# Optimum number of cascaded L-sections for least loss

A chain of $n$ L-sections transforms a resistance $R_{\rm in}$ up to a load $R_L$, with total ratio $r=R_L/R_{\rm in}>1$. I want the $n$ that wastes the least power in the inductors.

## Premises and conventions

1. The circuit is linear and in sinusoidal steady state at one design frequency. I use the time factor $e^{j\omega t}$ and peak amplitudes, so a current $I$ in a resistance $R$ dissipates $\tfrac12|I|^2R$.
2. Power flows from the low resistance to the high one. Seen from the input, each section is a series inductor followed by a shunt capacitor.
3. Capacitors are lossless. Every inductor of reactance $X$ has a series resistance $X/Q_c$, with the same component quality factor $Q_c$ throughout.
4. Each section presents a real input resistance, which is the load of the section before it.
5. The ratio is split equally, so each section transforms by $\rho=r^{1/n}$.

I measure loss by
$$A=\ln\frac{P_{\rm in}}{P_{\rm out}},\qquad \eta=\frac{P_{\rm out}}{P_{\rm in}}=e^{-A}.$$
Least $A$ is the same condition as greatest efficiency $\eta$, and $A$ adds along a cascade because the power ratios multiply. "First order" below means first order in $1/Q_c$ at fixed $r$ and $n$.

## One section

Let the section be loaded by a resistance $R_b$, and let its shunt capacitor have susceptance $q/R_b$. This defines $q>0$. The parallel pair has impedance
$$\frac{1}{1/R_b+jq/R_b}=\frac{R_b}{1+jq}=\frac{R_b}{1+q^2}-j\,\frac{qR_b}{1+q^2}.$$

A real input resistance requires the inductor to cancel the imaginary part:
$$X=\frac{qR_b}{1+q^2}.$$

The inductor brings its own resistance $X/Q_c$ in series, so the input resistance is
$$R_a=\frac{R_b}{1+q^2}+\frac{X}{Q_c}=\frac{R_b}{1+q^2}\left(1+\frac{q}{Q_c}\right).$$

**Power balance.** The same current $I$ flows through the inductor and into the parallel pair. The capacitor absorbs no average power, so all power entering the pair reaches $R_b$:
$$P_b=\tfrac12|I|^2\frac{R_b}{1+q^2},\qquad P_{\rm loss}=\tfrac12|I|^2\frac{X}{Q_c}=\frac{q}{Q_c}\,P_b.$$
Hence
$$\frac{P_a}{P_b}=1+\frac{q}{Q_c}.$$

**The value of $q$.** The required ratio $\rho=R_b/R_a$ gives
$$\rho=\frac{1+q^2}{1+q/Q_c}\quad\Longrightarrow\quad q^2-\frac{\rho}{Q_c}\,q-(\rho-1)=0.$$
The product of the two roots is $-(\rho-1)<0$, so exactly one root is positive:
$$q=\frac12\left[\frac{\rho}{Q_c}+\sqrt{\frac{\rho^2}{Q_c^2}+4(\rho-1)}\,\right].$$

This $q$ depends on $\rho$ and $Q_c$ but not on the resistance level. All $n$ sections therefore share it, and the complete loss of the chain is
$$A_n=n\ln\left(1+\frac{q}{Q_c}\right).$$

## Expansion in $1/Q_c$

I write $\varepsilon=1/Q_c$ and $s=\sqrt{\rho-1}$. The square root in $q$ is $2s+O(\varepsilon^2)$, so
$$q=s+\frac{\rho}{2}\,\varepsilon+O(\varepsilon^2).$$
Inserting this into the logarithm,
$$\ln(1+\varepsilon q)=\varepsilon q-\frac{\varepsilon^2q^2}{2}+O(\varepsilon^3)
=s\,\varepsilon+\frac{\rho-s^2}{2}\,\varepsilon^2+O(\varepsilon^3).$$
Since $\rho-s^2=1$, the second-order coefficient does not depend on the ratio:
$$A_n=\frac{n\sqrt{r^{1/n}-1}}{Q_c}+\frac{n}{2Q_c^2}+O(Q_c^{-3}).$$

The first-order loss is thus $F(n)/Q_c$ with
$$F(n)=n\sqrt{r^{1/n}-1}.$$
Because $1-\eta=1-e^{-A}=A+O(A^2)$, the lost fraction of the input power has the same first-order term.

## Minimising the first-order loss

I treat $n$ as a continuous positive variable for now and use the logarithmic ratio per section,
$$x=\frac{\ln r}{n},\qquad r^{1/n}=e^x.$$
Then
$$F=\ln r\;\varphi(x),\qquad \varphi(x)=\frac{\sqrt{e^x-1}}{x}.$$
The total ratio enters as a prefactor alone, so the best $x$ is the same for every $r$.

Differentiating the logarithm of $\varphi$,
$$\frac{d\ln\varphi}{dx}=\frac{e^x}{2(e^x-1)}-\frac1x=\frac{e^x}{2x(e^x-1)}\,h(x),\qquad h(x)=x-2\left(1-e^{-x}\right).$$
The factor in front of $h$ is positive for $x>0$, so the slope of $\varphi$ has the sign of $h$.

**There is one positive root.** I have $h(0)=0$ and $h'(x)=1-2e^{-x}$. The derivative is negative for $x<\ln2$ and positive for $x>\ln2$. So $h$ first falls below zero, then rises, and it grows without bound as $x\to\infty$. It crosses zero once at positive $x$, going from negative to positive. That crossing $x_*$ is the global minimum of $\varphi$:
$$x_*=2\left(1-e^{-x_*}\right).$$

**Closed form.** Rearranging gives $x_*-2=-2e^{-x_*}$. Multiplying by $e^{x_*-2}$,
$$(x_*-2)\,e^{x_*-2}=-2e^{-2}.$$
The Lambert function $W$ solves $We^W=-2e^{-2}$. Its lower real branch gives $W=-2$, which is the trivial root $x=0$. The principal branch $W_0$ gives the root I need:
$$x_*=2+W_0\left(-2e^{-2}\right).$$

Numerically, $x_*=$ 1.594, and the best ratio per section is $e^{x_*}=$ 4.92. The continuous optimum is therefore
$$n_*=\frac{\ln r}{x_*}.$$

**The least value.** The root condition gives $e^{-x_*}=(2-x_*)/2$, hence $e^{x_*}-1=x_*/(2-x_*)$. Substituting this into $\varphi$,
$$\varphi_*=\frac{1}{\sqrt{x_*(2-x_*)}},\qquad F_{\min}=\frac{\ln r}{\sqrt{x_*(2-x_*)}}.$$
The coefficient is $\varphi_*=$ 1.243.

## Unequal splits cannot beat this bound

Suppose I drop premise 5 and let section $i$ transform by $e^{x_i}$, with $x_i>0$ and $\sum_i x_i=\ln r$. The expansion above applies to each section separately, so the first-order loss is $\frac{1}{Q_c}\sum_i\sqrt{e^{x_i}-1}$. Since $\varphi(x_i)\ge\varphi_*$,
$$\sum_i\sqrt{e^{x_i}-1}=\sum_i x_i\,\varphi(x_i)\ge\varphi_*\sum_i x_i=F_{\min}.$$
Equality requires every $x_i=x_*$. So $F_{\min}/Q_c$ bounds the first-order loss of every such chain, and a chain attains it when $\ln r/x_*$ is a whole number and the split is equal.

## Choosing a whole number

The number of sections is an integer. As $n$ rises, $x$ falls, so $F(n)$ decreases for $n<n_*$ and increases for $n>n_*$. The best integer at first order is one of the two neighbours of $n_*$ (or $n=1$ if $n_*<1$). Comparing the two values of $F$ settles it, whereas rounding $n_*$ can pick the wrong one.

The comparisons for small $n$ can be done in closed form.

**One against two sections.** Here
$$F(1)^2-F(2)^2=(r-1)-4(\sqrt r-1)=(\sqrt r-1)(\sqrt r-3).$$
Two sections have the smaller first-order loss when $r>9$.

**Two against three sections.** With $u=r^{1/6}$,
$$F(2)^2-F(3)^2=4(u^3-1)-9(u^2-1)=(u-1)(4u^2-5u-5).$$
For $u>1$ the sign changes at the positive root of the quadratic factor:
$$u_{23}=\frac{5+\sqrt{5^2+4\cdot4\cdot5}}{8},\qquad r_{23}=u_{23}^6.$$
This gives $r_{23}=$ 47.9. Above it, three sections have a smaller first-order loss than two.

The comparison of whole numbers of sections is illustrated by plotting $F(n)/\ln r$ against $r$ for one, two and three equal-ratio sections. The lowest curve changes from $n=1$ to $n=2$ at $r=9$ and from $n=2$ to $n=3$ at $r_{23}$. Each curve touches the bound $\varphi_*=$ 1.243 at a single ratio, and near $r_{23}$ the curves for two and three sections both lie close to it.

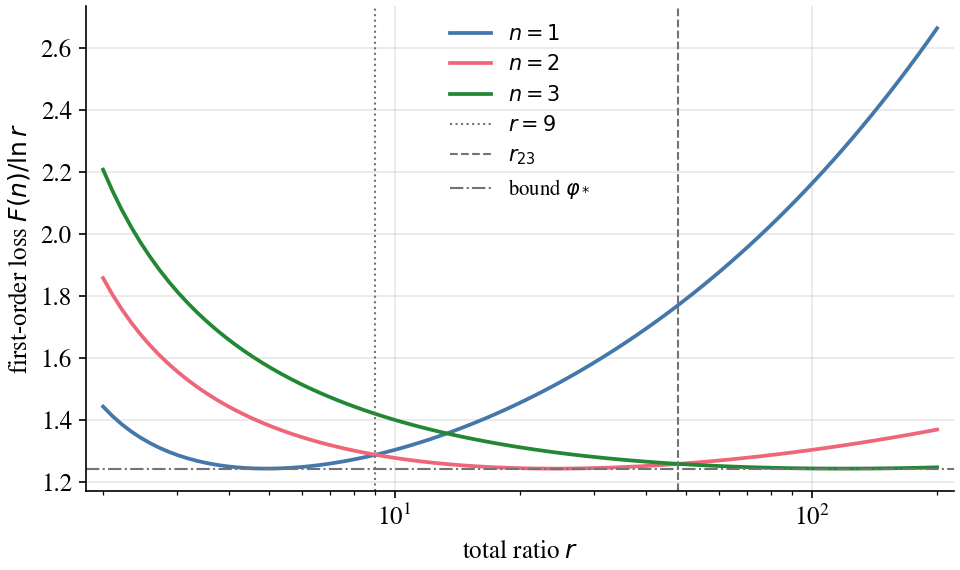

When $r$ lies close to such a boundary, the first-order terms nearly cancel in the comparison. The term $n/(2Q_c^2)$ then matters, and it favours the smaller number of sections. Through second order, three sections lose less than two when
$$\frac{F(2)-F(3)}{Q_c}>\frac{1}{2Q_c^2},\qquad\text{that is}\qquad Q_c>\frac{1}{2\,[F(2)-F(3)]},$$
provided $F(2)>F(3)$.

## Illustration: a watt-level CMOS amplifier

I take an amplifier that must deliver 1 W to a 50 Ω load, with total ratio $r=$ 50 and component quality factor $Q_c=$ 10. The amplifier is then presented with $R_{\rm in}=$ 1 Ω. These are conditions of the exercise, and the results belong to the circuit model defined by the premises.

The continuous optimum is
$$n_*=\frac{\ln r}{x_*},$$
which equals 2.45. The candidates at first order are two and three sections. The table gives the first-order loss $F(n)/Q_c$, the complete loss $A_n$ and the efficiency from $A_n$.

| $n$ | ratio per section | $F(n)/Q_c$ | $A_n$ | $\eta$ (%) |
|---|---|---|---|---|
| 1 | 50.0 | 0.7000 | 0.6898 | 50.2 |
| 2 | 7.07 | 0.4928 | 0.5004 | 60.6 |
| 3 | 3.68 | 0.4915 | 0.5049 | 60.4 |
| 4 | 2.66 | 0.5152 | 0.5339 | 58.6 |

**First order.** The least value is at $n=3$, although $n_*$ lies nearer to 2. This agrees with $r>r_{23}$. The advantage of three sections over two is 0.00130 in $A$.

**Complete loss.** The second-order term charges the third section an extra $1/(2Q_c^2)=$ 0.00500, which is larger than that advantage. The complete formula accordingly puts the least loss in the table at $n=2$.

**Longer chains.** I still have to exclude $n\ge5$. Write $s_n=\sqrt{r^{1/n}-1}$, which decreases with $n$. From the formula for $q$ I have $q>s_n$, and $\ln(1+y)\ge y-y^2/2$ for $y\ge0$. Therefore
$$A_n>\frac{F(n)}{Q_c}\left(1-\frac{s_n}{2Q_c}\right)\ge\frac{F(5)}{Q_c}\left(1-\frac{s_5}{2Q_c}\right),\qquad n\ge5,$$
because $F(n)$ increases beyond $n_*$. The right-hand side is 0.515, which exceeds $A_2$. Two sections thus give the least complete loss among all equal-ratio chains in this model.

**Where the choice changes.** For this $r$, the second-order criterion puts the boundary between two and three sections at $Q_c=$ 38.5. Equating the complete losses $A_2$ and $A_3$ numerically gives a crossing at $Q_c=$ 40.0.

**The two-section network.** The shared value is $q=$ 2.843, and the elements follow from $X=qR_b/(1+q^2)$ and a capacitive reactance of magnitude $R_b/q$.

| section | $R_b$ (Ω) | inductor reactance (Ω) | capacitor reactance, magnitude (Ω) |
|---|---|---|---|
| at the amplifier | 7.07 | 2.21 | 2.49 |
| at the load | 50.0 | 15.7 | 17.6 |

With 1 W in the load, the amplifier must supply 1.65 W, of which 0.649 W heats the two inductors. Three sections would dissipate 0.657 W for the same output.

The first-order optimum is therefore a ratio of 4.92 per section, or $n_*=\ln r/$1.594. At the stated $r$ and $Q_c$, the complete loss selects two sections, with an efficiency of 60.6 %.